# Smallest dense line for a set dose latitude

## Problem

A grating of equal lines and spaces is printed with i-line light of wavelength $\lambda$ = 365 nm through a lens of numerical aperture NA = 0.6. The printed line width may deviate from its target by a fraction $\pm t$, with $t$ = 10 %. The full dose latitude $R$, from one end of the permitted dose range to the other, must be at least 10 %.

**Imaging premises.** The mask is illuminated incoherently. It transmits intensity 0 in the lines and 1 in the spaces. Imaging is scalar, and the pupil is circular, evenly transmitting and free of aberrations. Lengths are measured at wafer scale, in air.

**Resist premises.** The resist is positive and has a sharp threshold: it stays where the local dose is below $E_{th}$, with an assumed value $E_{th}$ = 400 J/m². The dose $E$ is the one received under a large clear area, where the image intensity is $I=1$.

**Conventions.** The target width $w$ equals the width of the mask line and half the pitch $p$, so $p=2w$. The scaled width is $k_1=w\,\mathrm{NA}/\lambda$. Latitude is defined to first order about the dose that prints the target width:

$$R=2t\left|\frac{d\ln E}{d\ln W}\right|_{W=w},$$

where $W$ is the printed width.

Find:

- **(a)** the smallest $w$ that meets the latitude at best focus, and its $k_1$;
- **(b)** the doses that print the two extreme widths;
- **(c)** the latitude that this grating keeps at a defocus of $z$ = 500 nm.

## Solution, with comments in the margin

### 1. The frequency scale

> The grating has the normalised frequency $u=\lambda/(4w\,\mathrm{NA})$, so $k_1=1/(4u)$.

*Where the 4 comes from.* In spatial frequency the pupil is a disc of radius $\mathrm{NA}/\lambda$. Incoherent imaging convolves the object intensity with the squared modulus of the lens's amplitude response. In the frequency domain this squared modulus becomes the autocorrelation of the pupil. Two discs of radius $\mathrm{NA}/\lambda$ cease to overlap when their centres are $2\,\mathrm{NA}/\lambda$ apart, which sets the cutoff. The grating frequency is $1/p=1/(2w)$. One factor 2 belongs to the cutoff and the other to the pitch:

$$u=\frac{1/(2w)}{2\,\mathrm{NA}/\lambda}=\frac{\lambda}{4w\,\mathrm{NA}}=\frac{1}{4k_1}.$$

### 2. The transfer factor

> $M(u)=\dfrac{2}{\pi}\left[\arccos u-u\sqrt{1-u^2}\right]$ for $0\le u\le1$, and $M=0$ beyond.

*The overlap, strip by strip.* Scale the pupil radius to 1. A frequency $u$ then places the disc centres at $x=\pm u$. At height $y$ the common region runs from $-h$ to $h$, with $h=\sqrt{1-y^2}-u$. It exists for $|y|\le s$, where $s=\sqrt{1-u^2}$. Its area is

$$A=2\int_{-s}^{s}\left(\sqrt{1-y^2}-u\right)dy
=2\left[\arccos u+us-2us\right]
=2\left[\arccos u-us\right].$$

Division by the disc area $\pi$ gives $M$, with $M(0)=1$.

*The slope is simpler than the function.* Differentiation gives

$$M'(u)=-\frac{4}{\pi}\sqrt{1-u^2}.$$

Thus $M$ falls strictly from 1 to 0 on the interval, and each value between them belongs to one $u$.

### 3. The image

> For $u\ge1/3$, $I(x)=\dfrac12-\dfrac{2}{\pi}M(u)\cos\dfrac{2\pi x}{p}$.

*The square wave brings its own factor.* Put $x=0$ at the centre of an opaque line. The mask transmission is

$$T(x)=\frac12-\frac2\pi\cos\frac{2\pi x}{p}+\frac{2}{3\pi}\cos\frac{6\pi x}{p}-\cdots,$$

with odd harmonics alone after the constant. The lens multiplies harmonic $n$ by $M(nu)$. The image contrast $(I_{max}-I_{min})/(I_{max}+I_{min})$ is therefore $4M/\pi$, and not $M$, which is the contrast obtained from a fully modulated sinusoidal object.

*Why one third is the boundary.* The third harmonic has frequency $3u$ and vanishes for $3u\ge1$. The higher odd harmonics then vanish too. The boundary $u=1/3$ itself is included because $M(1)=0$.

### 4. The sizing dose

> The target width is printed by $E_0=2E_{th}$.

*The edge sits at half intensity.* The target edge is at $x=w/2=p/4$, where the cosine is zero and $I=1/2$. The threshold condition $E_0I=E_{th}$ gives

$$E_0=2E_{th}=2\times 400\ \mathrm{J/m^2}=800.0\ \mathrm{J/m^2}.$$

This dose does not depend on $M$, because every odd harmonic has its zero at the same place.

### 5. From edge slope to latitude

> $R=4tM(u)$. For $t$ = 10 % this reads $R$ = 0.4 $M(u)$.

*Two factors of 2 that are easily lost.* Write the printed width as $W=w(1+\delta)$. Its edge lies at $x=W/2$, and $2\pi x/p=\pi(1+\delta)/2$. The threshold condition becomes

$$E(\delta)=\frac{2E_{th}}{1+\dfrac{4M}{\pi}\sin\dfrac{\pi\delta}{2}}.$$

At $\delta=0$ the logarithmic derivative is

$$\frac{d\ln E}{d\delta}=-\frac{4M}{\pi}\cdot\frac{\pi}{2}=-2M.$$

The minus sign says that more dose makes the line narrower. At $W=w$, $d\delta=d\ln W$, so the definition gives $R=2t\cdot2M=4tM$.

*The same result from the image slope.* At the edge $dI/dx=4M/p$ and $I=1/2$. The normalised logarithmic slope is therefore

$$w\,\frac{d\ln I}{dx}=\frac{p}{2}\cdot\frac{8M}{p}=4M.$$

A width change of $\pm tw$ moves each edge by $\pm tw/2$. The full travel of one edge is $tw$, and the full latitude is $t\cdot4M$. Two edges share the width change, and two signs make up the full range; these factors cancel.

### 6. The equation for the smallest line

> Solve $\dfrac2\pi\left[\arccos u-u\sqrt{1-u^2}\right]=\dfrac{R}{4t}$, then take $k_1=1/(4u)$.

*Equality gives the minimum.* A smaller $w$ means a larger $u$, a smaller $M$ and less latitude. The smallest permitted line therefore uses the whole allowance, with $R$ equal to its required value.

*Check the harmonic condition before solving.* The equation applies for $R\le4tM(1/3)$. Here the bound is 23.3 %, above the required 10 %. For $u<1/3$ the other harmonics add to the edge slope, and the latitude is

$$R=4t\left[M(u)+M(3u)+M(5u)+\cdots\right].$$

Each term is nonincreasing in $u$, and the first is strictly decreasing below cutoff. A second solution with coarser lines is thereby excluded.

### 7. The root

> The required transfer factor is $M_*=R/(4t)$ = 0.250.

*A safe iteration.* Newton's rule with the derivative from comment 2 is

$$u_{j+1}=u_j+\frac{\pi\,[M(u_j)-M_*]}{4\sqrt{1-u_j^2}}.$$

Since $M''(u)=4u/(\pi\sqrt{1-u^2})$ is positive for $0<u<1$, the curve lies above its tangents. Starting below the root, the iteration rises towards it without overshooting. From $u_0=1/2$ the steps are

| Step | $u$ |
|---|---|
| 1 | 0.627875 |
| 2 | 0.634680 |
| 3 | 0.634705 |

*Substitute back.* At $u$ = 0.63470, $\arccos u$ = 0.88317 rad and $u\sqrt{1-u^2}$ = 0.49047. Their difference times $2/\pi$ is 0.2500, as required. The angle must be in radians, because it came from an area integral.

### 8. Answer to (a)

> $k_1$ = 0.3939 and $w$ = 239.6 nm.

*Units.* The scaled width is a pure number, and the ratio $\lambda/\mathrm{NA}$ carries the length:

$$w=k_1\frac{\lambda}{\mathrm{NA}}
=0.3939\times\frac{365\ \mathrm{nm}}{0.6}
=239.6\ \mathrm{nm}.$$

The pitch is $2w$ = 479.2 nm.

*Full range or plus-minus?* The required 10 % is the distance between the two ends of the dose range. To first order it allows $\pm$5.0 % about $E_0$. A demand for $\pm$10 % would mean $R$ = 20 %, whose smallest width is in the last row of this table.

| Full latitude $R$ (%) | $u$ | $k_1$ | $w$ (nm) |
|---|---|---|---|
| 1 | 0.924 | 0.271 | 165 |
| 5 | 0.773 | 0.323 | 197 |
| 10 | 0.635 | 0.394 | 240 |
| 20 | 0.404 | 0.619 | 376 |

### 9. The cost of one more percent

> $\dfrac{dk_1}{dR}=\dfrac{\pi}{64\,t\,u^2\sqrt{1-u^2}}$.

*Derivation.* From $R=4tM(u)$,

$$\frac{du}{dR}=\frac{1}{4tM'(u)}=-\frac{\pi}{16t\sqrt{1-u^2}}.$$

From $k_1=1/(4u)$, $dk_1/du=-1/(4u^2)$. The product is positive. Here one further percentage point of latitude widens the smallest line, to first order, by 9.59 nm.

### 10. The end point $k_1=1/4$

> As $R\to0$, $k_1\to1/4$. Every positive latitude requires $k_1>1/4$.

*Why the limit is not a working point.* A positive $R$ requires $M>0$, hence $u<1$ and $k_1>1/4$. At $u=1$ the image is uniform and has no edge. For this lens the limiting width is $\lambda/(4\,\mathrm{NA})$ = 152 nm.

*How the limit is approached.* Put $u=1-\varepsilon$. Close to cutoff, $\sqrt{1-u^2}$ has the leading form $\sqrt{2\varepsilon}$. Integration of $M'$ back from $M(1)=0$ gives the leading terms

$$M\simeq\frac{8\sqrt2}{3\pi}\,\varepsilon^{3/2},
\qquad
k_1-\frac14\simeq\frac14\left(\frac{3\pi}{8\sqrt2}\,\frac{R}{4t}\right)^{2/3}.$$

The power $2/3$ makes $dk_1/dR$ grow without bound as $R\to0$.

### 11. Answer to (b): the two extreme doses

> The line is widest at 762.1 J/m² and narrowest at 841.9 J/m².

*Use the full dose curve here.* With $a=(4M_*/\pi)\sin(\pi t/2)$ = 0.04979, the expression for $E(\delta)$ gives

$$E(+t)=\frac{E_0}{1+a},\qquad E(-t)=\frac{E_0}{1-a}.$$

The lower dose prints $W=(1+t)w$ = 263.6 nm. The higher dose prints $W=(1-t)w$ = 215.7 nm.

*The range is not centred on $E_0$.* The upper dose lies $E_0a/(1-a)$ above $E_0$, and the lower dose $E_0a/(1+a)$ below it. The upper part is longer for $0<a<1$.

*What the first-order definition leaves out.* The finite dose range divided by $E_0$ is

$$R_f=\frac{2a}{1-a^2},$$

which is 9.984 % here. If the requirement is placed on $R_f$ instead of $R$, solve this relation for $a=(\sqrt{1+R_f^2}-1)/R_f$ and use $M=\pi a/[4\sin(\pi t/2)]$. With $R_f$ = 10 % the smallest width rises by 0.16 nm.

### 12. Answer to (c): what defocus takes away

> At $z$ = 500 nm the latitude is 7.77 %.

*The phase across the pupil.* A ray at angle $\theta$ acquires the path difference $z(1-\cos\theta)$ relative to the axis. Take it to second order in $\sin\theta$, as $z\sin^2\theta/2$. With $\sin\theta=\mathrm{NA}\,\rho$ and $\rho$ the scaled pupil radius, the phase is $c\rho^2$, where

$$c=\frac{\pi z\,\mathrm{NA}^2}{\lambda}=1.55\ \mathrm{rad}.$$

*The shifted discs disagree in phase.* At a point $(x,y)$ of their overlap the phase difference is

$$c\left[(x+u)^2-(x-u)^2\right]=4cux.$$

The $y$ terms cancel. The overlap is symmetric in $x$, so the sine part integrates to zero and the cosine part gives

$$M_z=\frac1\pi\int_{-s}^{s}dy\int_{-h}^{h}\cos(4cux)\,dx
=\frac1\pi\int_{-s}^{s}\frac{2\sin(4cuh)}{4cu}\,dy.$$

With $h=\sqrt{1-y^2}-u$, the integral is $M_z$ = 0.194. The higher harmonics remain beyond cutoff, so comment 5 still applies with $M$ replaced by $M_z$, and $R=4tM_z$.

*No depth is left at the full latitude.* For $z\ne0$ the cosine is below 1 over part of the overlap, and its modulus is nowhere above 1. Hence $|M_z|<M$. A grating with the width from part (a) reaches 10 % at best focus alone. A finite focus range at that latitude requires a wider line.

The replacement of $M$ by $M_z$ in $R=4tM$ is plotted here for gratings of different line width $w$, at best focus and at $z$ = 500 nm, with $\lambda$ = 365 nm, NA = 0.6 and $t$ = 10 % held fixed. The best-focus curve meets the required 10 % at the width from part (a), where the defocused curve lies below it. The defocused curve reaches the same latitude only at a larger $w$.

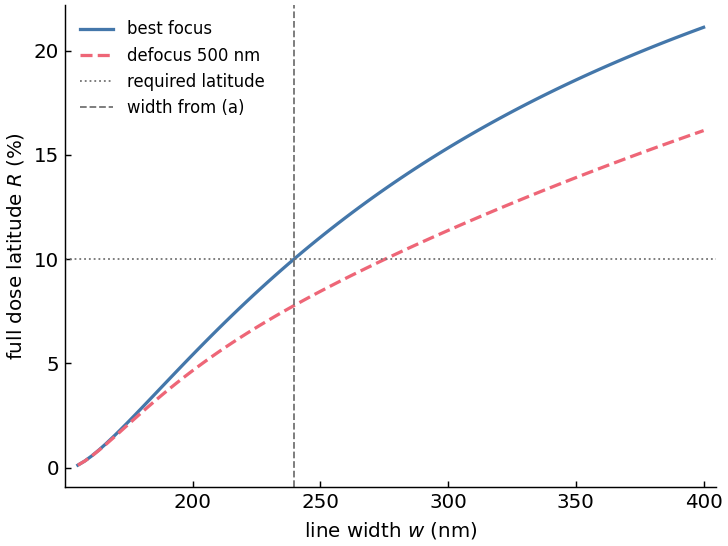

*The sizing dose stays put.* Defocus changes the amplitude of the cosine but not its zero at $x=p/4$. While $M_z>0$, the dose $E_0=2E_{th}$ continues to print $W=w$. In this model defocus narrows the dose range around an unchanged sizing dose.